# Twin stripes in an oxide film: response of their width to film, substrate and cap

## Result

A crystalline oxide film of thickness $h$ in a memory stack is bonded to a thick substrate. The film is a model material, non-polar and orthorhombic, with in-plane lattice parameters $a<b$. It has the twin geometry of orthorhombic YBa$_2$Cu$_3$O$_7$: the long axis alternates between two perpendicular in-plane directions, and vertical {110} walls divide the film into parallel stripes. The conventions are:

- $W$ is the width of one stripe. All stripes are equally wide, so the period is $2W$.
- $\gamma$ is the energy of a wall per unit area of wall.
- $e_T=b/a-1$ is the spontaneous strain, taken to first order.
- $G$ is the shear modulus of the film, $G_s$ that of the substrate. Both are elastically isotropic, and the substrate is matched when $G_s=G$.
- Energies $F$ are per unit area of film.

For a matched substrate and $W\ll h$, the part of the energy that depends on $W$ is

$$F(W)=\frac{\gamma h}{W}+\frac{7\zeta(3)}{4\pi^3}\,G e_T^2\,W ,$$

and it is smallest at

$$W=\sqrt{\frac{4\pi^3\gamma h}{7\zeta(3)\,G e_T^2}} .$$

The numerical prefactor of $\sqrt{\gamma h/(Ge_T^2)}$ is 3.84. Small changes of the four parameters, with the substrate kept matched, add up as

$$\frac{dW}{W}=\frac12\left(\frac{d\gamma}{\gamma}+\frac{dh}{h}-\frac{dG}{G}\right)-\frac{de_T}{e_T}.$$

Two changes of the surroundings need their own rules. If the substrate alone takes another modulus, the width is multiplied by

$$\sqrt{\frac{G+G_s}{2G_s}} .$$

If a thick matched cap is bonded to the top of the film, the width is multiplied by $1/\sqrt2$.

## Question

The reference film is 400 nm thick on a matched substrate, with a free top surface. Its assumed parameters are $\gamma=$ 10 mJ/m², $G=$ 50 GPa and $e_T=$ 0.015. Each case below starts from this reference and makes one change. The changed material parameters are assumed too. Does the stripe width grow or shrink, and by what factor?

1. The film is thinned to 100 nm.
2. The wall energy rises to 12 mJ/m².
3. The spontaneous strain falls to 0.010, while $\gamma$ keeps its value.
4. The spontaneous strain falls to 0.010, and $\gamma$ follows it as $\gamma\propto e_T^3$.
5. Film and substrate both stiffen to 200 GPa.
6. The substrate alone stiffens to 200 GPa.
7. The substrate alone softens to 12.5 GPa.
8. A thick matched cap is bonded to the film.

## Answer by reasoning

Two costs compete. Walls run through the whole film, so their cost is $\gamma h/W$ and favours wide stripes. Each stripe is sheared relative to the substrate, and the shear alternates in sign from stripe to stripe. The resulting stress is confined to a layer at the interface whose depth is proportional to $W$. Its cost is therefore proportional to $W$ and favours narrow stripes. Raising the first cost at a fixed second cost widens the stripes, and raising the second at a fixed first cost narrows them. Because one cost varies as $1/W$ and the other as $W$, the width follows the square root of the ratio of their coefficients.

**Case 1: narrower.** Thinning shortens the walls and leaves the interface layer as it was. A quarter of the thickness gives half the width.

**Case 2: wider.** Dearer walls are placed further apart. The width grows as the square root of the wall energy, so it grows by a smaller factor than $\gamma$ does.

**Case 3: wider.** The interface cost is quadratic in the strain. With $\gamma$ fixed, the width is inversely proportional to $e_T$.

**Case 4: narrower.** Both costs fall, but the wall cost falls as the cube of the strain and the interface cost as its square. The ratio of the two is proportional to $e_T$, and the width to $\sqrt{e_T}$. The same loss of strain thus acts in opposite directions in cases 3 and 4.

**Case 5: narrower.** The interface cost is proportional to the common modulus. Four times the modulus gives half the width.

**Case 6: narrower, but less so than in case 5.** Film and substrate share the mismatch like two springs in series. A stiffer substrate yields less and leaves more of the deformation to the film, whose own stiffness has not changed. Even a rigid substrate can do no more than push all the deformation into the film. For equal springs this doubles the cost, so the width cannot fall below $1/\sqrt2$ of its reference value.

**Case 7: wider.** A soft substrate follows the stripes and lowers the interface cost.

**Case 8: narrower.** The cap creates a second interface layer like the first. The interface cost doubles while the wall cost stays, which gives the factor $1/\sqrt2$, the same as for a rigid substrate without a cap.

## Proof

### Reduction to one displacement

Let axes 1 and 2 lie along the two in-plane directions of the long axis. Measured from a square cell of side $a$, one variant has the strain $e_{11}=e_T$, $e_{22}=0$, and the other has $e_{11}=0$, $e_{22}=e_T$. Take $x$ along the wall normal $(1,1)/\sqrt2$ and $y$ along the wall trace $(-1,1)/\sqrt2$. In these axes both variants have

$$e_{xx}=e_{yy}=\frac{e_T}{2},\qquad 2e_{xy}=\mp e_T ,$$

with the upper sign for the first variant.

The normal components are the same in every stripe. Together with a lattice misfit to the substrate that is equal along axes 1 and 2, they give a uniform film stress without an $xy$ or $yz$ component. Its energy is proportional to $h$ and independent of $W$, and it has no cross term with the alternating shear. It therefore drops out of the choice of $W$.

The alternating part is a square wave $g(x)=\mp e_T$ in the engineering shear $2e_{xy}$. It calls for a displacement $w(x,z)$ along $y$ alone, which is an antiplane problem. Let $z$ point upwards from the interface. The energy density is

$$\frac G2\left[\left(\frac{\partial w}{\partial x}-g\right)^2+\left(\frac{\partial w}{\partial z}\right)^2\right]\ \text{in the film},\qquad \frac{G_s}{2}\left[\left(\frac{\partial w}{\partial x}\right)^2+\left(\frac{\partial w}{\partial z}\right)^2\right]\ \text{in the substrate}.$$

### The stress-free zigzag

A displacement $w_0(x)$ with $w_0'=g$ would leave the film free of shear stress. It is a zigzag. With a crest at $x=0$ it reads $w_0=e_T(W/2-|x|)$ for $|x|<W$, and its Fourier series is

$$w_0=\sum_{n\ \text{odd}}a_n\cos k_nx,\qquad k_n=\frac{n\pi}{W},\qquad a_n=\frac{4e_TW}{\pi^2n^2}.$$

Even harmonics vanish. Write $w=w_0+v$ in the film. The film energy density becomes $\tfrac G2|\nabla v|^2$, so equilibrium requires $\nabla^2v=0$ there and $\nabla^2w=0$ in the substrate.

### Energy of one harmonic

The top surface is free, so $\partial v/\partial z=0$ at $z=h$. The fields of harmonic $n$ are

$$v=A\cos kx\,\frac{\cosh k(h-z)}{\cosh kh},\qquad w=B\cos kx\;e^{kz}\quad(z<0).$$

With $t=\tanh kh$, integration over depth and averaging over $x$ give the energy

$$\frac k4\left(G\,t\,A^2+G_sB^2\right).$$

The displacement is continuous, so $A=B-a_n$. Continuity of the traction requires $-GtA=G_sB$, which is also the condition that this energy be a minimum with respect to $B$. Hence

$$B=\frac{Gt}{Gt+G_s}\,a_n,\qquad A=-\frac{G_s}{Gt+G_s}\,a_n,$$

and the energy of the harmonic is

$$\frac{k\,a_n^2}{4}\;\frac{G\,G_s\,t}{G\,t+G_s}.$$

This is the series-spring law used in the reasoning, with spring constants proportional to $Gt$ and $G_s$.

### Sum over harmonics

For $W\ll h$, $t$ tends to 1 for every harmonic. Inserting $k_n$ and $a_n$ gives the interface energy

$$\frac{4e_T^2W}{\pi^3}\,\frac{GG_s}{G+G_s}\sum_{n\ \text{odd}}\frac1{n^3}
=\frac{7\zeta(3)}{2\pi^3}\,\frac{GG_s}{G+G_s}\,e_T^2\,W ,$$

because the sum equals $7\zeta(3)/8$. For $G_s=G$ the modulus factor is $G/2$, and the stated energy follows.

There is one wall per length $W$, which contributes $\gamma h/W$. Writing the interface energy as $KW$, the condition $dF/dW=-\gamma h/W^2+K=0$ gives $W=\sqrt{\gamma h/K}$. The second derivative $2\gamma h/W^3$ is positive, so this is a minimum. At the minimum the two costs are equal, and $F=2\gamma h/W$.

### Substrate of another modulus

Since $W\propto K^{-1/2}$, replacing $G/2$ by $GG_s/(G+G_s)$ multiplies the width by $\sqrt{(G+G_s)/(2G_s)}$. As $G_s\to\infty$ this tends to $1/\sqrt2$. The logarithmic response to the substrate modulus is

$$\frac{d\ln W}{d\ln G_s}=-\frac{G}{2(G+G_s)},$$

which is $-1/4$ at the matched point, half the response to a common change of both moduli.

The stripe width levels off towards $1/\sqrt2$ of its reference value when the substrate alone stiffens, but keeps falling when film and substrate stiffen together. Both curves give the width relative to the reference film against the changed modulus, with $\gamma$, $h$ and $e_T$ held fixed; for the substrate alone, the film keeps $G=$ 50 GPa. They cross at this modulus, and on the softer side the substrate alone again has the weaker effect.

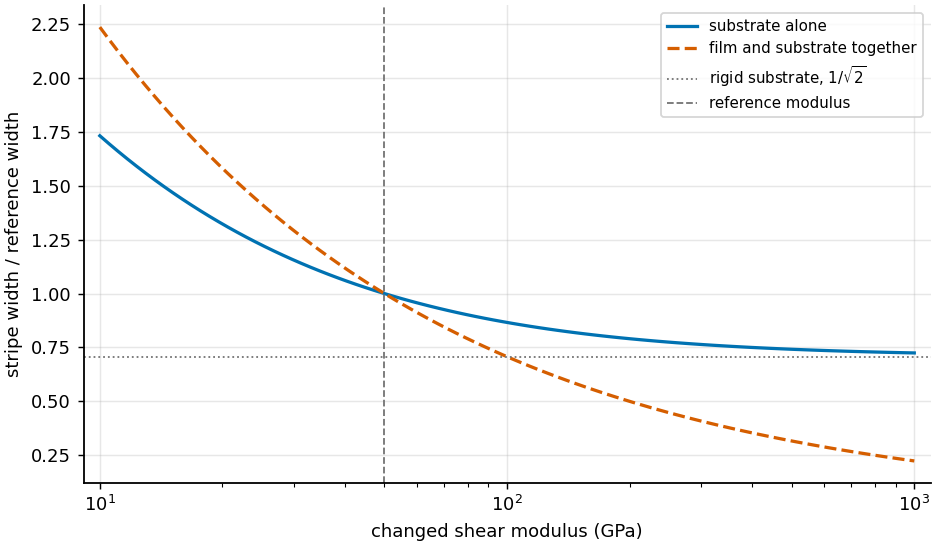

### Thick matched cap

With half-spaces of equal modulus above and below, the structure is symmetric about the mid-plane of the film. There $\partial w/\partial z=0$, which is the condition of a free surface. Each half of the film thus behaves as a film of thickness $h/2$ on one half-space. Two such halves double $K$ for $W\ll h$, while the wall cost remains $\gamma h/W$.

### Wall energy that follows the strain

The premise of case 4 follows from a simple wall model. Let the local spontaneous shear $e(x)$ pass from $-e_T$ to $e_T$ with the energy density

$$\frac\kappa2\left(\frac{de}{dx}\right)^2+\frac\beta4\left(e^2-e_T^2\right)^2 ,$$

where $\kappa$ and $\beta$ stay fixed as $e_T$ changes. In the equilibrium profile the two terms are equal at every point, and therefore

$$\gamma=\int_{-e_T}^{e_T}\sqrt{\frac{\kappa\beta}{2}}\left(e_T^2-e^2\right)de=\frac43\sqrt{\frac{\kappa\beta}{2}}\;e_T^3 .$$

With $G$ and $h$ fixed, $W\propto\sqrt{\gamma}/e_T\propto\sqrt{e_T}$.

## Answer by calculation

The reference width is 72.4 nm, which is a period of 145 nm. The energy at the minimum is 111 mJ/m², half of it in the walls and half at the interface. In case 4 the wall energy has fallen to 2.96 mJ/m².

| Case | Change | Width in nm | Ratio to reference |
|---|---|---|---|
| 1 | thinner film | 36.2 | 0.500 |
| 2 | higher wall energy | 79.3 | 1.10 |
| 3 | smaller strain, fixed wall energy | 109 | 1.50 |
| 4 | smaller strain, wall energy follows | 59.1 | 0.816 |
| 5 | film and substrate stiffer | 36.2 | 0.500 |
| 6 | substrate alone stiffer | 57.2 | 0.791 |
| 7 | substrate alone softer | 114 | 1.58 |
| 8 | thick matched cap | 51.2 | 0.707 |

A ratio above 1 means wider stripes. The signs are those found by reasoning. These widths belong to the model film with its assumed parameters. The ratios depend on the relative changes alone.

The condition $W\ll h$ can be checked from the energy of one harmonic. Replacing $t$ by 1 raises that energy, and the excess is the fraction $G_s(1-t)/(Gt+G_s)$ of the final value. This fraction is at most $1-t$, which is smaller than $2e^{-2k_nh}$. Since $k_n\ge\pi/W$, the relative error of the interface energy at given $W$ is below $2e^{-2\pi h/W}$ for a film with a free top. Among cases 1 to 7 this bound is largest for the thinned film, where it is 5.79 × 10⁻⁸. With the cap, $h/2$ takes the place of $h$ in a matched structure, for which $t/(1+t)=(1-e^{-2kh})/2$ before the replacement. The relative error is then at most $e^{-\pi h/W}$, which is 2.18 × 10⁻¹¹ in case 8.

## Premises

The result rests on linear isotropic elasticity at small strain and on bonded interfaces without dislocations. Substrate and cap are half-spaces, and their lattice misfit to the film is equal along the two in-plane directions of the long axis. The walls are straight and vertical, they cross the whole film, and they are thin compared with $W$, so that $\gamma$ does not depend on $W$. The stripes are equally wide, and no electrostatic energy enters because the film is non-polar.